Working notes: Knudsen-layer jump conditions for strong evaporation

1. Premises and conventions

I want the temperature and pressure of a vapour just outside the kinetic layer above a strongly evaporating surface, expressed through the Mach number there. The premises are these.

(a) The surface is the plane x = 0, and the vapour fills x > 0. The flow is steady and depends on x alone inside the layer. No external force acts on the atoms.

(b) The vapour is a dilute ideal gas of structureless atoms of mass m, so its heat capacity ratio is 5/3. Collisions between atoms are elastic.

(c) The surface has temperature T0. It absorbs every atom that strikes it, and it emits the outgoing half of the Maxwellian that belongs to saturated vapour at rest. That vapour has density ns and pressure ps = ns k T0.

(d) At the outer edge of the layer the gas has a full Maxwellian distribution with density n, temperature T and drift speed u > 0 along x. Its pressure is p = n k T.

(e) At the surface, the atoms moving back (vx < 0) have the distribution of the outer-edge gas, restricted to vx < 0 and multiplied by an unknown factor β. This is the Anisimov-Ytrehus-Knight ansatz. It replaces a solution of the Boltzmann equation inside the layer.

(f) The Mach number M = u/√(5kT/(3m)) at the outer edge is set by the flow farther out, and I take 0 < M ≤ 1.

I use the thermal speeds c0 = √(2kT0/m) and c = √(2kT/m), and the speed ratio S = u/c. Since u² = 5kTM²/(3m) and c² = 2kT/m,

S² = 5M²/6.   (1)

The scaled unknowns are

ν = n/ns,   τ = c/c0 = √(T/T0).

With M given, three unknowns remain: ν, τ and β. I need three equations.

The two Maxwellians are

fs(v) = ns/(π^(3/2) c0³) · exp(−v²/c0²),
f1(v) = n/(π^(3/2) c³) · exp(−[(vx − u)² + vy² + vz²]/c²).

At x = 0 the distribution is fs for vx > 0 and β f1 for vx < 0. At the outer edge it is f1 for all velocities.

2. Why three fluxes are equal at both ends

In steady plane flow without external force the Boltzmann equation reads

vx ∂f/∂x = C[f],

where C is the collision term. I multiply by ψ = 1, m vx or mv²/2 and integrate over velocity. Elastic collisions conserve number, momentum and energy, so the integral of ψ C[f] vanishes for each of these. Hence

d/dx ∫ vx ψ f d³v = 0.

The fluxes of number, normal momentum and energy therefore have the same values at the surface and at the outer edge. These are the three equations. What remains is to evaluate the moments.

3. Moments of the emitted half

I set v = c0 w. The integrals over wy and wz give one, or the mean of wy² + wz², which is also one. With the elementary integrals

∫₀^∞ w e^(−w²) dw = 1/2,   ∫₀^∞ w² e^(−w²) dw = √π/4,   ∫₀^∞ w³ e^(−w²) dw = 1/2,

the emitted fluxes are

number:   ns c0/(2√π),
momentum: ns m c0²/4,
energy:   (ns m c0³/2) · (1/2 + 1/2)/√π = ns m c0³/(2√π).

4. Moments of the outer-edge gas

For the full drifting Maxwellian I set vx = c w. The averages of w, w² and w³ are S, S² + 1/2 and S³ + 3S/2. The transverse energy adds a term S to the energy moment. So

number:   n c S,
momentum: n m c² (S² + 1/2),
energy:   (n m c³/2) S (S² + 5/2).

5. Moments of the returning half

Here w runs from −∞ to 0 with weight exp(−(w − S)²)/√π. I substitute w = S + t, so t runs from −∞ to −S. Let

E = erfc S = (2/√π) ∫_S^∞ e^(−t²) dt,   g = e^(−S²),

and let Aj be the integral of t^j e^(−t²) from −∞ to −S. Integration by parts gives

A0 = √π E/2,
A1 = −g/2,
A2 = S g/2 + A0/2,
A3 = −(S² + 1) g/2.

The first moment, with its sign reversed because these atoms move toward the surface, is

−(S A0 + A1)/√π = F/(2√π),   F = g − √π S E.

The second moment is

(S² A0 + 2S A1 + A2)/√π = G/4,   G = (2S² + 1) E − 2S g/√π.

For the third moment the terms add up as

S³A0 + 3S²A1 + 3S A2 + A3 = (S³ + 3S/2) A0 − (S² + 1) g/2.

I reverse the sign, divide by √π, and add the transverse part F/(2√π). The result is H/(2√π) with

H = (S² + 2) g − √π S (S² + 5/2) E.

The fluxes carried by the returning atoms, before multiplication by β, are thus

number toward the surface: n c F/(2√π),
normal momentum:           n m c² G/4,
energy toward the surface: n m c³ H/(4√π).

The number and energy fluxes of these atoms count against the emitted ones. The momentum flux m vx² is even in vx, so it adds to the emitted one. F, G and H are positive, because each is a positive multiple of an integral with a positive integrand.

6. The three balances

Number:

ns c0/(2√π) − β n c F/(2√π) = n c S.

Momentum:

ns m c0²/4 + β n m c² G/4 = n m c² (S² + 1/2).

Energy:

ns m c0³/(2√π) − β n m c³ H/(4√π) = (n m c³/2) S (S² + 5/2).

I divide each by its emitted flux and collect terms:

1 = ν τ [2√π S + β F],   (2)
1 = ν τ² [4S² + 2 − β G],   (3)
1 = ν τ³ [√π S (S² + 5/2) + β H/2].   (4)

At S = 0 the functions are F = 1, G = 1 and H = 2. All three equations then hold with ν = τ = β = 1, which is saturated equilibrium.

7. Elimination of ν and β

Equating the right sides of (2) and (3) and dividing by ντ gives

β (F + τ G) = τ (4S² + 2) − 2√π S.   (5)

Equating those of (2) and (4) gives

β (F − τ² H/2) = τ² √π S (S² + 5/2) − 2√π S.   (6)

I multiply (5) by the bracket on the left of (6), and (6) by the bracket on the left of (5). The left sides become equal, so

[τ(4S² + 2) − 2√π S] (F − τ²H/2) = [τ²√π S(S² + 5/2) − 2√π S] (F + τG).

The terms without τ are −2√π S F on both sides and cancel. I divide the rest by τ, bring everything to the left and sort by powers of τ.

Constant term:

(4S² + 2) F + 2√π S G
= (4S² + 2) g − 4S² g + √π S E [−(4S² + 2) + 2(2S² + 1)]
= 2g.   (7)

Coefficient of τ:

√π S [H − (S² + 5/2) F] = √π S [(S² + 2) − (S² + 5/2)] g = −√π S g/2.

Here the terms with E cancel because both contain √π S (S² + 5/2) E.

Coefficient of τ²:

−(2S² + 1) H − √π S (S² + 5/2) G
= g [−(2S² + 1)(S² + 2) + 2S²(S² + 5/2)]
= g [−2S⁴ − 5S² − 2 + 2S⁴ + 5S²]
= −2g.

The terms with E cancel again. All complementary error functions have dropped out, and division by −2g leaves a quadratic:

τ² + (√π S/4) τ − 1 = 0.   (8)

The product of its roots is −1, so exactly one root is positive. Since τ is a ratio of speeds, I take that one:

√(T/T0) = τ = √(1 + πS²/64) − √π S/8.   (9)

With a = √π S/8 this is also τ = 1/(√(1 + a²) + a). So τ falls as S grows, and the vapour at the outer edge is colder than the surface for every M > 0.

8. Density, pressure and the returning flux

To remove β from (2) and (3), I write them as

1/(ντ) = 2√π S + βF,   1/(ντ²) = 4S² + 2 − βG.

I multiply the first by G, the second by F, and add. The β terms cancel, and the rest is the combination already evaluated in (7):

G/(ντ) + F/(ντ²) = 2g.

Hence

n/ns = ν = (e^(S²)/2) (G/τ + F/τ²).   (10)

The pressure ratio is p/ps = nT/(ns T0) = ντ², so

p/ps = (e^(S²)/2) (τ G + F).   (11)

Written out with the definitions of F and G, this is

p/ps = (1/2) { τ [(2S² + 1) e^(S²) erfc S − 2S/√π] + 1 − √π S e^(S²) erfc S }.

The factor of the returning half follows from (5):

β = [τ(4S² + 2) − 2√π S]/(F + τG).   (12)

The net number flux nu, divided by the emitted flux ns c0/(2√π), is

φ = 2√π S ν τ = 2√π S (p/ps)/τ.   (13)

The fraction of emitted atoms that comes back to the surface is r = 1 − φ. By (2) it also equals βFντ.

9. Is this a solution, and is it acceptable?

Elimination gives necessary conditions, so I go back through the steps. Take τ from (9) and β from (12). Then (5) holds. The cross-multiplied equation holds because τ solves (8). Since F + τG > 0, I may divide by it, and (6) follows. Now define ν by (2). Equations (5) and (6) then turn (2) into (3) and (4). So all three balances are satisfied, and the solution with τ > 0 is unique for each M.

The factor β must not be negative, since it multiplies a distribution. The square (2S − √2)² ≥ 0 gives 4S² + 2 ≥ 4√2 S. The numerator of (12) is therefore positive if τ > √(π/8) = 0.627. Since τ falls with S, its smallest value for M ≤ 1 is the one at M = 1, which is 0.818. The condition holds, and β > 0 throughout 0 < M ≤ 1. Then (2) makes ν positive as well.

10. Two limits

Weak evaporation. For small S, erfc S = 1 − 2S/√π + O(S³). This gives

e^(S²) F = 1 − √π S + O(S²),
e^(S²) G = 1 − 4S/√π + O(S²),
τ = 1 − √π S/8 + O(S²).

Inserting these in (11) and squaring τ, I get

T/T0 = 1 − (√π/4) S + O(S²),
p/ps = 1 − (9√π/16 + 2/√π) S + O(S²).

Both jumps are linear in the drift speed. By (13), φ = 2√π S + O(S²), so the returning fraction tends to 1 as M tends to 0.

Sonic outer edge. For M = 1, equation (1) gives S = √(5/6) = 0.913. Then (9), (10), (11) and (12) give

T/T0 = 0.669,
n/ns = 0.308,
p/ps = 0.206,
β = 6.29.

From (13), φ = 0.816, so 18.4 percent of the emitted flux returns. These ratios contain neither the atomic mass nor the surface temperature. They hold for any monatomic vapour under the premises (a) to (f).

Pressure and density drop steeply as M grows while the temperature falls only mildly, and the net flux fraction φ climbs quickly at first and is nearly flat close to M = 1. The curves show T/T0, n/ns, p/ps and φ from (9), (10), (11) and (13) for M from 0 to 1; no other parameter enters.

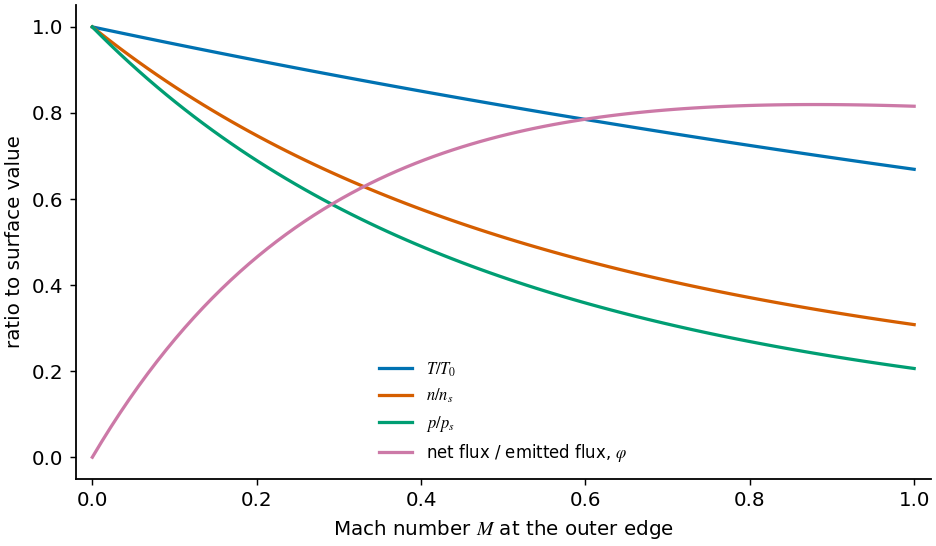

11. Illustration: Mg sublimation at high rate

I apply the sonic result to a solid Mg source that supplies vapour for depositing a contact-metal film. The vapour is modelled as monatomic, with atomic mass 24.305 amu. The surface is at T0 = 860 K, and the outer edge of the layer is at M = 1. For the saturation pressure I use an assumed model value, ps = 100 Pa. The pressures and fluxes below are therefore those of the model.

The emitted number flux follows from section 3 with ns = ps/(kT0):

J0 = ns c0/(2√π) = ps/√(2πmkT0) = 1.82 × 10²⁴ m⁻² s⁻¹.

The state at the outer edge is

T = τ² T0 = 575 K,
p = 20.6 Pa,
u = √(5kT/(3m)) = 573 m/s.

The net flux is

J = φ J0 = 1.49 × 10²⁴ m⁻² s⁻¹,

and the flux returning to the source is J0 − J = 3.36 × 10²³ m⁻² s⁻¹. Multiplying J by the atomic mass gives a mass loss of 60.0 g m⁻² s⁻¹.

The normal force per area on the source is the conserved momentum flux. With p = nmc²/2, section 4 gives it as

P = p (1 + 2S²) = 8p/3 = 55.0 Pa.

The emitted atoms contribute ps/2 = 50.0 Pa of this, and the returning atoms contribute the remaining 4.98 Pa.